Dear colleague,

Water vapour can carry indium phosphide across a narrow gap from a warmer source wafer to a cooler substrate, and the growth rate follows from one equilibrium and one diffusion law. The reaction is

$$2\,\mathrm{InP(s)}+\mathrm{H_2O(g)}\rightleftharpoons \mathrm{In_2O(g)}+\mathrm{P_2(g)}+\mathrm{H_2(g)} .\tag{1}$$

It runs forward at the source and backward at the substrate. I derive the flux of InP for a small temperature difference, then work out how it changes when the simplest premises are relaxed, and finish with numbers for a model phosphide.

## Premises and conventions

1. The gas is ideal, and its total pressure $P$ is uniform across the gap. The solid is pure InP with unit activity at both surfaces.
2. Surface reactions are fast enough that (1) is in equilibrium at each surface, at that surface's own temperature. Diffusion through the gap then sets the rate.
3. The surfaces are parallel, a distance $d$ apart, and wide enough for a one-dimensional treatment. The state is steady, the surfaces are taken as fixed, and there is no reaction inside the gas.
4. In$_2$O and P$_2$ have the same diffusivity $D$ in the hydrogen-rich gas. Thermal diffusion is left out.
5. The two product pressures are equal, $p_{\mathrm{In_2O}}=p_{\mathrm{P_2}}=p$, as follows when reaction (1) is their sole supply.
6. Conversion is low: $p\ll p_{\mathrm{H_2O}}$ and $p\ll p_{\mathrm{H_2}}$. The water and hydrogen pressures are therefore given the same values at both surfaces. I return to this premise below and compute what it costs.

The source is at $T+\Delta T/2$ and the substrate at $T-\Delta T/2$, so $T$ is the mean temperature and $\Delta T$ is source minus substrate. The coordinate $z$ runs from source to substrate, and a flux in that direction is positive. The symbol $H$ is the standard enthalpy of reaction (1) **as written**, that is, per two moles of InP. The flux $J$ counts moles of InP per area and time.

## Step 1: the product pressure at a surface

Reaction (1) has three gas molecules on the right and one on the left. With the standard pressure $p^\circ$, its dimensionless equilibrium constant is

$$K^\circ=\frac{p_{\mathrm{In_2O}}\,p_{\mathrm{P_2}}\,p_{\mathrm{H_2}}}{p_{\mathrm{H_2O}}\,(p^\circ)^2}.$$

I absorb the standard pressure by writing $K=K^\circ (p^\circ)^2$, which has the dimension of pressure squared. Premise 5 turns the equilibrium condition into $K=p^2p_{\mathrm{H_2}}/p_{\mathrm{H_2O}}$, and hence

$$p=\sqrt{K\,\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}} .\tag{2}$$

The square root appears because each reaction event makes two product molecules whose pressures rise together.

## Step 2: its change with temperature

At fixed $p^\circ$, the van 't Hoff equation gives

$$\frac{d\ln K}{dT}=\frac{H}{RT^2}.$$

Take the logarithm of (2) and differentiate at fixed water and hydrogen pressures:

$$\frac{d\ln p}{dT}=\frac12\,\frac{d\ln K}{dT}=\frac{H}{2RT^2}.\tag{3}$$

The difference in $p$ between source and substrate comes from a Taylor expansion about the mean temperature. The two surfaces lie symmetrically about $T$, so the terms of even order cancel in the difference:

$$\Delta p=p(T+\tfrac12\Delta T)-p(T-\tfrac12\Delta T)=\frac{pH}{2RT^2}\,\Delta T+O(\Delta T^3).\tag{4}$$

Here $p$ on the right is the value at $T$. For an endothermic reaction, $H>0$, the warmer surface holds the higher product pressure.

## Step 3: diffusion across the gap

The gap is not isothermal, so the form of the diffusion law matters. I use the molar form, in which the driving quantity is the gradient of mole fraction. Let $N$ be the molar flux of In$_2$O, $x=p/P$ its mole fraction and $c=P/(RT)$ the total molar concentration. Then

$$N=xN_{\mathrm{tot}}-cD\frac{dx}{dz},\tag{5}$$

where $N_{\mathrm{tot}}$ is the net molar flux of all species.

Stoichiometry fixes $N_{\mathrm{tot}}$. For each In$_2$O that crosses from source to substrate, one P$_2$ and one H$_2$ cross the same way, and one H$_2$O returns. Thus $N_{\mathrm{tot}}=N+N+N-N=2N$, and (5) becomes

$$N(1-2x)=-cD\frac{dx}{dz}.\tag{6}$$

At low conversion $x\ll1$, and the bracket is replaced by one. Since $P$ is uniform, $c\,dx/dz=(1/RT)\,dp/dz$, so

$$N=-\frac{D}{RT}\frac{dp}{dz}.\tag{7}$$

This step also shows why the difference of $p$ enters, and not the difference of the concentration $p/(RT)$. A concentration difference would contain an extra contribution from the thermal expansion of the gas, which does not by itself change the mole fraction.

In the steady state $N$ is the same at every $z$. Integrating (7) across the gap gives

$$N\int_0^d\frac{RT(z)}{D(z)}\,dz=\Delta p .$$

The pressure difference is already of first order in $\Delta T$. Any variation of $T/D$ inside the integral would multiply it by a further factor of order $\Delta T$. To first order, $T$ and $D$ may therefore be taken at the mean temperature:

$$N=\frac{D\,\Delta p}{RT\,d}.\tag{8}$$

The same equation holds for P$_2$, with the same $D$ and the same $\Delta p$. The two product fluxes are then equal, as the removal and deposition of stoichiometric InP require. Premises 4 and 5 are thus consistent with each other.

## Step 4: the flux of InP

Each In$_2$O molecule carries two indium atoms, and the accompanying P$_2$ molecule carries two phosphorus atoms. Together they deposit two formula units of InP, so $J=2N$. Insert (4) into (8):

$$\boxed{J=2\,\frac{D\,p\,H\,\Delta T}{2R^2T^3d}=\frac{D\,p\,H\,\Delta T}{R^2T^3d}},\qquad p=\sqrt{K\,\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}} .\tag{9}$$

The two factors of 2 have different origins. The one in the numerator counts InP units per In$_2$O. The one in the denominator comes from the square root in (2). They cancel when $H$ refers to reaction (1) as written.

If you tabulate the enthalpy per mole of InP, $H'=H/2$, the same flux reads $J=2DpH'\Delta T/(R^2T^3d)$. It is worth checking this convention before you compare a measured rate with (9).

## What to vary in the reactor

At fixed temperatures, diffusivity and hydrogen pressure, $J$ is proportional to $\sqrt{p_{\mathrm{H_2O}}}$. Four times the water pressure doubles the growth rate. Halving the gap at the same $\Delta T$ also doubles it. Reversing $\Delta T$ reverses the transport.

Suppose you instead vary the mean temperature, holding $\Delta T$, $d$ and the water and hydrogen pressures fixed. Let the diffusivity follow $D\propto T^m$, and let $H$ be constant. The temperature-dependent part of (9) is then $T^{m-3}p(T)$. Defining the apparent activation energy as $E_{\mathrm{app}}=RT^2\,d\ln J/dT$ and using (3), one finds

$$E_{\mathrm{app}}=\frac H2+(m-3)RT .\tag{10}$$

An Arrhenius plot of this diffusion-limited rate therefore yields about half the reaction enthalpy when $|m-3|RT\ll H/2$. The slope is thermochemical in origin, although no surface barrier has entered the derivation.

## If phosphorus is supplied separately

Let an external supply raise the P$_2$ pressure, so that $p_{\mathrm{P_2}}=\rho\,p_{\mathrm{In_2O}}$ at the mean temperature. Equilibrium still fixes the product of the two pressures, and their geometric mean is the $p$ of (2).

Equal fluxes and equal diffusivities still require one common difference $\Delta p$ for both species. Differentiating the logarithm of the equilibrium condition gives

$$\Delta p\left(\frac1{p_{\mathrm{In_2O}}}+\frac1{p_{\mathrm{P_2}}}\right)=\frac{H\,\Delta T}{RT^2}.$$

Solve for $\Delta p$ and divide by the equal-pressure result (4):

$$\frac{J(\rho)}{J(1)}=\frac{2\sqrt\rho}{1+\rho}\le1 .\tag{11}$$

The inequality follows from $(1-\sqrt\rho)^2\ge0$. Equal product pressures thus give the largest flux at a given $K$, water pressure and hydrogen pressure. A fourfold excess of P$_2$ over In$_2$O lowers the flux to $4/5$ of that value.

## What fixed water and hydrogen pressures cost

Water must diffuse back to the source, so its pressure cannot be exactly the same at both surfaces. I now restore this effect, together with the bracket in (6), to first order in $\Delta T$. Equal product pressures are assumed again.

Let $x_w$ and $x_h=1-2x-x_w$ be the mole fractions of water and hydrogen at the mean temperature. Let $D_w$ be the diffusivity of water in the mixture, and set $r=D/D_w$. With the abbreviation $G=Nd/(cD)$, equation (6) gives the source-minus-substrate difference

$$\Delta x=(1-2x)G .$$

For water the flux is $-N$, and the analogue of (5) reads $-N=2Nx_w-cD_w\,dx_w/dz$. Hence

$$\Delta x_w=-r(1+2x_w)G .$$

Water is depleted at the source, where it is consumed. Because the mole fractions sum to one, $\Delta x_h=-2\Delta x-\Delta x_w$.

At uniform total pressure, the equilibrium condition gives

$$\frac{H\Delta T}{RT^2}=\frac{2\Delta x}{x}+\frac{\Delta x_h}{x_h}-\frac{\Delta x_w}{x_w}.$$

Substituting the three differences and collecting $G$ yields $H\Delta T/(RT^2)=(2G/x)\,S$, with

$$S=(1-2x)\left(1-\frac{x}{x_h}\right)+\frac{r x}{2}(1+2x_w)\left(\frac1{x_w}+\frac1{x_h}\right).\tag{12}$$

The corrected flux is $J/S$, with $J$ from (9). As $x\to0$ at fixed $x_w$ and $r$, $S\to1$, which recovers the boxed result. When $x_w$ is small, the term $rx/(2x_w)$ shows what low conversion has to mean here: the product pressure must be small compared with the *water* pressure, not merely with the total pressure.

## A numerical illustration

Consider a model phosphide with the stoichiometry of InP and the vapour species of reaction (1). Its thermochemical and transport parameters are assumed, so the resulting rate belongs to the model.

| Quantity | Value | Status |
|---|---:|---|
| Mean temperature $T$ | 1000 K | given |
| Temperature difference $\Delta T$ | 10 K | given |
| Gap $d$ | 0.5 mm | given |
| Water pressure | 1000 Pa | given |
| Hydrogen pressure | 99000 Pa | given |
| Standard pressure $p^\circ$ | 100000 Pa | given |
| Reaction enthalpy $H$ | 480 kJ/mol | assumed |
| Reaction entropy $\Delta S^\circ$ | 320 J/(mol K) | assumed |
| Product diffusivity $D$ at $T$ | 5 cm²/s | assumed |
| Water diffusivity $D_w$ at $T$ | 10 cm²/s | assumed |
| Diffusivity exponent $m$ | 1.75 | assumed |
| Molar volume of the solid $V_m$ | 30 cm³/mol | assumed |

**Equilibrium.** With $H$ and $\Delta S^\circ$ taken as constant, $K^\circ=\exp[\Delta S^\circ/R-H/(RT)]$ equals 4.39 × 10⁻⁹. Equation (2) then gives a product pressure $p$ of 0.666 Pa. Its ratio to the water pressure is 6.66 × 10⁻⁴.

**Driving difference.** From (4), the relative pressure difference $\Delta p/p$ is 0.289. A temperature difference of 1.0 percent of $T$ thus produces a pressure difference of 28.9 percent of $p$, because the enthalpy is large compared with $RT$.

**Flux and growth rate.** Equation (9) gives

$$J = 4.62 × 10⁻⁵\ \mathrm{mol\,m^{-2}\,s^{-1}} .$$

If all the transported material forms a dense layer, the thickness grows at the rate $v=JV_m$, which is 1.39 nm/s.

**Check of the small-difference step.** I also evaluated (2) separately at the two surface temperatures and integrated $RT/D$ over the gap, with a linear temperature profile and $D\propto T^m$. The resulting flux differs from (9) by a relative amount of 0.0028.

The linear law (9) is compared here with this finite-difference calculation, both expressed as growth rates against $\Delta T$. The mean temperature is held at 1000 K, the gap at 0.5 mm, and the water and hydrogen pressures at 1000 Pa and 99000 Pa. The two curves nearly coincide at small $\Delta T$; at larger differences the finite-difference rate bends upward and the linear law underestimates it.

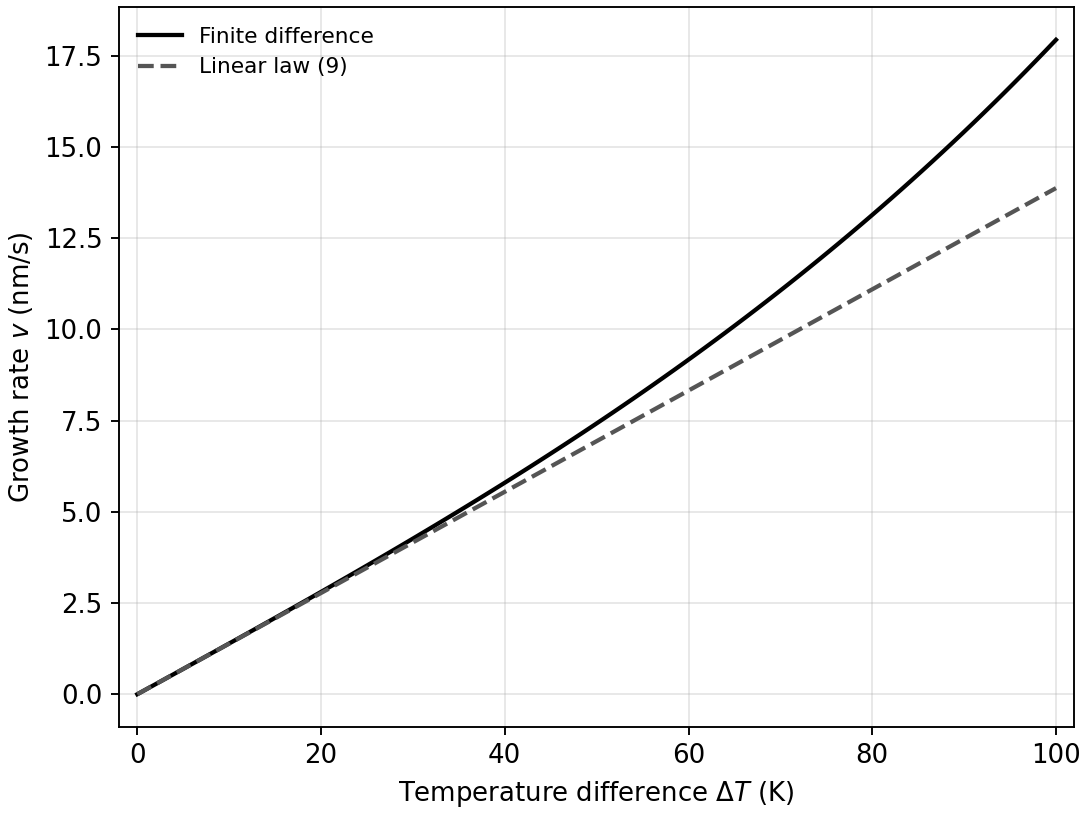

**Check of low conversion.** For these inputs, (12) gives $S-1$ equal to 1.5 × 10⁻⁴. Restoring the water and hydrogen gradients and the net molar flow therefore lowers the model's growth rate by less than one part in a thousand.

**Temperature dependence.** Equation (10) gives an apparent activation energy of 230 kJ/mol, compared with the full reaction enthalpy of 480 kJ/mol. In this model, reading the Arrhenius slope as $H$ itself would understate the enthalpy by more than a factor of two.